# Appendix: Osmotic pressure from the virial equation with Pitzer's quadratic pair distribution

The osmotic pressure of an electrolyte of equal-sized ions follows from the virial equation once the pair distribution functions are given. Here they are taken to second order in the Debye–Hückel potential of ions with finite size. For a symmetric electrolyte the result is

$$
\beta\Pi=\rho-\frac{\kappa^3}{24\pi(1+\kappa a)}+\frac{2\pi}{3}a^3\rho^2+\frac{\kappa^4a}{48\pi(1+\kappa a)^2}.
$$

## 1. Premises and conventions

SI units are used, $\beta=1/(k_BT)$, and $e$ is the elementary charge. Species $i$ has valence $z_i$ (with its sign) and number density $\rho_i$. The total ion density is $\rho=\sum_i\rho_i$. Sums over $i$ and $j$ run over species, so that a double sum contains both $ij$ and $ji$. The premises are these.

1. **Interaction.** The solvent is a continuum of relative permittivity $\varepsilon_r$, which also applies inside the ions. All ions are hard spheres of diameter $a$ with a central point charge. With the Bjerrum length
$$
l_B=\frac{\beta e^2}{4\pi\varepsilon_0\varepsilon_r},
$$
the pair potential is infinite for $r<a$ and obeys $\beta u_{ij}(r)=z_iz_jl_B/r$ for $r>a$. It is the effective potential at fixed temperature and fixed solvent chemical potential, and does not depend on the ion densities.
2. **Neutrality.** The bulk solution is uniform and $\sum_i\rho_iz_i=0$.
3. **Order of operations.** In the thermodynamic limit, the sum over species is carried out at each $r$ before the integral over $r$.
4. **Pair distribution.** For $r<a$, $g_{ij}=0$. For $r>a$,
$$
g_{ij}(r)=1+q_{ij}(r)+\tfrac12q_{ij}(r)^2,
$$
where $q_{ij}=-\beta z_je\psi_i$ and $\psi_i$ is the mean potential around an ion of species $i$, obtained from the linearised Poisson–Boltzmann equation.
5. **Symmetry.** The final result is for two species of valences $+z$ and $-z$, the restricted primitive model. This premise enters only in Section 5 and after; the earlier sections allow any valences.

The inverse screening length $\kappa$ is defined by

$$
\kappa^2=4\pi l_B\sum_i\rho_iz_i^2 .
$$

## 2. The virial equation with a hard core

The Boltzmann factor of a pair is

$$
e_{ij}(r)=\Theta(r-a)\exp\!\left(-\frac{z_iz_jl_B}{r}\right),
$$

with $\Theta$ the unit step function. For $N$ ions in a cubic volume $V$, the configurational integral is

$$
Z=\int_{V^N}\prod_{p<s}e_{ps}(r_{ps})\,d\mathbf r_1\cdots d\mathbf r_N ,
$$

where $p$ and $s$ label ions, and $e_{ps}$ is the factor for their two species. The osmotic pressure is $\beta\Pi=\partial\ln Z/\partial V$ at fixed ion numbers, temperature and solvent chemical potential.

Set $\mathbf r_p=V^{1/3}\mathbf s_p$. The domain of each $\mathbf s_p$ is then the unit cube, the volume elements give $V^N$, and the remaining dependence on $V$ is in the distances. Since $\partial r_{ps}/\partial V=\frac13\cdot r_{ps}/V$,

$$
\beta\Pi=\frac NV+\frac13\sum_{p<s}\frac1{VZ}\int r_{ps}\,e'_{ps}(r_{ps})\prod_{(t,u)\ne(p,s)}e_{tu}\;d\mathbf r_1\cdots d\mathbf r_N .
$$

In each term the factor $e_{ps}$ has been replaced by $r_{ps}e'_{ps}$. Define $y_{ij}$ by $g_{ij}=e_{ij}y_{ij}$. The function $y_{ij}$ carries the integral over all the other factors and is continuous at $r=a$. The sum over pairs becomes half a double sum over species, and the integral over relative position gives $4\pi r^2dr$:

$$
\beta\Pi=\rho+\frac{2\pi}{3}\sum_{i,j}\rho_i\rho_j\int_0^\infty r^3y_{ij}(r)e'_{ij}(r)\,dr .
$$

The prefactor is $\frac13\cdot\frac12\cdot4\pi=\frac{2\pi}{3}$. The derivative of the Boltzmann factor has a part from the step and a part from the Coulomb potential:

$$
e'_{ij}(r)=\delta(r-a)\exp\!\left(-\frac{z_iz_jl_B}{a}\right)+\frac{z_iz_jl_B}{r^2}\,e_{ij}(r).
$$

Multiplication by $y_{ij}$ turns the first part into $\delta(r-a)g_{ij}(a^+)$ and the second into $z_iz_jl_Bg_{ij}(r)/r^2$. Here $a^+$ denotes the limit from outside the core. Hence

$$
\beta\Pi=\rho+P_c+P_e,
$$

$$
P_c=\frac{2\pi}{3}a^3\sum_{i,j}\rho_i\rho_jg_{ij}(a^+),\qquad
P_e=\frac{2\pi l_B}{3}\int_a^\infty r\sum_{i,j}\rho_i\rho_jz_iz_jg_{ij}(r)\,dr .
$$

$P_c$ is the contact contribution and $P_e$ the contribution of the Coulomb forces, both divided by $k_BT$.

## 3. The screened potential of an ion with finite size

Around an ion of species $i$, the charge density for $r>a$ is, to first order in the potential,

$$
\sum_j\rho_jz_je\,(1-\beta z_je\psi_i)=-\beta e^2\psi_i\sum_j\rho_jz_j^2 ,
$$

because neutrality removes the constant term. Poisson's equation then reads

$$
\frac1r\frac{d^2(r\psi_i)}{dr^2}=\frac{\beta e^2}{\varepsilon_0\varepsilon_r}\sum_j\rho_jz_j^2\,\psi_i=\kappa^2\psi_i .
$$

The solution that vanishes at large distance is $\psi_i=A_ie^{-\kappa r}/r$. No other ion centre lies within $r<a$, so the charge enclosed by the sphere $r=a$ is $z_ie$. Gauss's law gives

$$
-4\pi\varepsilon_0\varepsilon_ra^2\psi_i'(a)=4\pi\varepsilon_0\varepsilon_rA_i(1+\kappa a)e^{-\kappa a}=z_ie ,
$$

which fixes $A_i$. Therefore

$$
\psi_i(r)=\frac{z_ie}{4\pi\varepsilon_0\varepsilon_r}\,\frac{e^{-\kappa(r-a)}}{(1+\kappa a)r},
\qquad
q_{ij}(r)=-z_iz_jl_B\frac{e^{-\kappa(r-a)}}{(1+\kappa a)r}.
$$

The function $q_{ij}$ is symmetric in its indices, as a pair distribution requires. It is negative for like charges and positive for unlike charges.

## 4. Evaluation for arbitrary valences

Write $f(r)=e^{-\kappa(r-a)}/[(1+\kappa a)r]$, so that $q_{ij}=-z_iz_jl_Bf$ and

$$
g_{ij}=1-z_iz_jl_Bf+\tfrac12z_i^2z_j^2l_B^2f^2 .
$$

Each double sum factorises into a square of a moment $M_n=\sum_i\rho_iz_i^n$. The moments needed are

$$
M_0=\rho,\qquad M_1=0,\qquad M_2=\frac{\kappa^2}{4\pi l_B},
$$

and $M_3$, which depends on the composition.

**Contact contribution.** At contact $f(a)=1/[a(1+\kappa a)]$. The sum over species is

$$
\sum_{i,j}\rho_i\rho_jg_{ij}(a^+)=M_0^2-l_Bf(a)M_1^2+\tfrac12l_B^2f(a)^2M_2^2
=\rho^2+\frac{\kappa^4}{32\pi^2a^2(1+\kappa a)^2}.
$$

The linear term vanishes by neutrality: the deficit of like pairs and the excess of unlike pairs cancel when all pairs are counted with the same weight. The quadratic term has the same sign for both kinds of pair and survives. Multiplication by $2\pi a^3/3$ gives

$$
P_c=\frac{2\pi}{3}a^3\rho^2+\frac{\kappa^4a}{48\pi(1+\kappa a)^2}.
$$

**Coulomb contribution.** The extra factor $z_iz_j$ raises the order of every moment by one:

$$
\sum_{i,j}\rho_i\rho_jz_iz_jg_{ij}=M_1^2-l_BfM_2^2+\tfrac12l_B^2f^2M_3^2 .
$$

The first term vanishes at each $r$, and premise 3 removes it before the integration. The second term needs

$$
\int_a^\infty rf\,dr=\frac1{1+\kappa a}\int_a^\infty e^{-\kappa(r-a)}dr=\frac1{\kappa(1+\kappa a)},
$$

and contributes

$$
-\frac{2\pi l_B^2}{3}\left(\frac{\kappa^2}{4\pi l_B}\right)^2\frac1{\kappa(1+\kappa a)}=-\frac{\kappa^3}{24\pi(1+\kappa a)} .
$$

The third term needs

$$
\int_a^\infty rf^2\,dr=\frac1{(1+\kappa a)^2}\int_a^\infty\frac{e^{-2\kappa(r-a)}}r\,dr
=\frac{e^{2\kappa a}E_1(2\kappa a)}{(1+\kappa a)^2},
\qquad E_1(x)=\int_x^\infty\frac{e^{-t}}t\,dt .
$$

The substitution $t=2\kappa r$ gives the last form. Altogether

$$
P_e=-\frac{\kappa^3}{24\pi(1+\kappa a)}+\frac{\pi l_B^3M_3^2}{3(1+\kappa a)^2}\,e^{2\kappa a}E_1(2\kappa a).
$$

## 5. The symmetric electrolyte

For valences $+z$ and $-z$, neutrality requires $\rho_+=\rho_-=\rho/2$. Then

$$
M_3=\frac\rho2z^3-\frac\rho2z^3=0 ,
$$

and the term with $E_1$ vanishes. Addition of $\rho$, $P_c$ and $P_e$ yields

$$
\boxed{\;\beta\Pi=\rho-\frac{\kappa^3}{24\pi(1+\kappa a)}+\frac{2\pi}{3}a^3\rho^2+\frac{\kappa^4a}{48\pi(1+\kappa a)^2}\;}
$$

with $\kappa^2=4\pi l_Bz^2\rho$. The second term comes from the Coulomb forces and the linear part of $g_{ij}$. The third comes from hard-core contacts in the absence of correlations. The fourth comes from the additional contacts that the quadratic part of $g_{ij}$ produces.

## 6. Consequences

**Charge balance.** The quadratic part of $g_{ij}$ adds to the charge density around an ion of species $i$ the amount

$$
\frac e2\sum_j\rho_jz_jq_{ij}^2=\frac e2z_i^2l_B^2f^2M_3 ,
$$

which is zero for the symmetric electrolyte. The charge density therefore remains the one used in Section 3. Its integral is

$$
4\pi e\int_a^\infty r^2\sum_j\rho_jz_jg_{ij}\,dr
=-\frac{z_ie\kappa^2}{1+\kappa a}\int_a^\infty re^{-\kappa(r-a)}dr
=-\frac{z_ie\kappa^2}{1+\kappa a}\left(\frac a\kappa+\frac1{\kappa^2}\right)=-z_ie ,
$$

so that the surrounding ions compensate the central charge.

**Positivity.** Completing the square gives

$$
1+q+\tfrac12q^2=\tfrac12\left[(1+q)^2+1\right]\ge\tfrac12 .
$$

The quadratic pair distribution is thus positive outside the core for both kinds of pair. The linear form $1+q$ is negative at contact of like charges when $z^2l_B>a(1+\kappa a)$.

**Sign of the electrostatic part.** The two terms that contain $\kappa$ combine over a common denominator:

$$
-\frac{\kappa^3}{24\pi(1+\kappa a)}+\frac{\kappa^4a}{48\pi(1+\kappa a)^2}
=-\frac{\kappa^3(2+\kappa a)}{48\pi(1+\kappa a)^2}.
$$

This is negative for every $\kappa>0$. The additional contacts reduce the electrostatic lowering of the pressure but do not reverse it.

**Low density.** At fixed $T$, $\varepsilon_r$, $z$ and $a$, expansion of the combined term in $\kappa$ gives

$$
-\frac{\kappa^3}{24\pi}+\frac{\kappa^4a}{16\pi}+O(\kappa^5).
$$

With $\kappa^2=4\pi l_Bz^2\rho$ in the second term,

$$
\beta\Pi=\rho-\frac{\kappa^3}{24\pi}+\left(\frac{2\pi}{3}a^3+\pi l_B^2z^4a\right)\rho^2+O(\rho^{5/2}).
$$

The leading correction varies as $\rho^{3/2}$ and is independent of $a$; it is the Debye–Hückel limiting law for the osmotic pressure.

**Osmotic coefficient.** Define $\phi=\beta\Pi/\rho$. Division by $\rho$ and use of $\kappa^2/\rho=4\pi l_Bz^2$ give

$$
\phi=1-\frac{z^2l_B\kappa}{6(1+\kappa a)}+\frac{2\pi}{3}a^3\rho+\frac{z^2l_B\kappa^2a}{12(1+\kappa a)^2}.
$$

## 7. Numerical illustration

Take a restricted primitive model with $z=1$, a salt concentration of 0.1 M (M stands for mole per cubic decimetre), $a=$ 0.425 nm and $T=$ 298 K. The relative permittivity of the model solvent is assumed to be 80. Each formula unit supplies two ions, so $\rho$ is twice the number density of the salt. The lengths and densities are:

| Quantity | Value |
|---|---|
| $\rho$ | 0.120 nm$^{-3}$ |
| $l_B$ | 0.701 nm |
| $\kappa^{-1}$ | 0.971 nm |
| $\kappa a$ | 0.438 |

At contact of like charges, the linear form $1+q$ would equal −0.147, a negative value. The quadratic form gives 0.511.

The contributions to the osmotic coefficient are:

| Contribution to $\phi$ | Value |
|---|---|
| Ideal | 1 |
| Coulomb forces | -0.0837 |
| Uncorrelated hard-core contacts | 0.0194 |
| Quadratic contact term | 0.0127 |
| Sum $\phi$ | 0.9484 |

The ideal osmotic pressure $\rho k_BT$ is 4.96 × 10⁵ Pa, and the model's osmotic pressure is $\Pi=\phi\rho k_BT=$ 4.70 × 10⁵ Pa.

The osmotic coefficient $\phi$ is plotted against the salt concentration for $z=1$, with $a=$ 0.425 nm, $T=$ 298 K and $\varepsilon_r=$ 80 held fixed. The full result passes through a minimum and rises above the ideal value 1 at high concentration, while the limiting law continues to fall. Without the quadratic contact term the curve lies lower, and the gap widens with concentration.

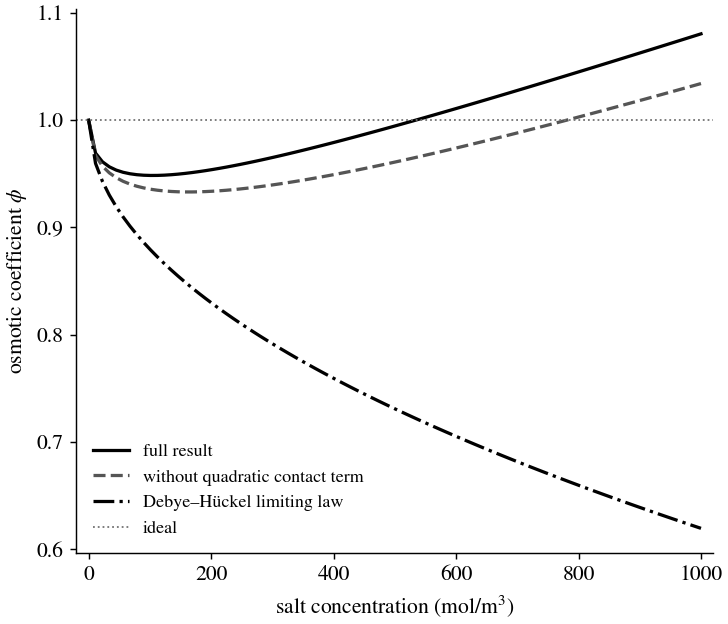

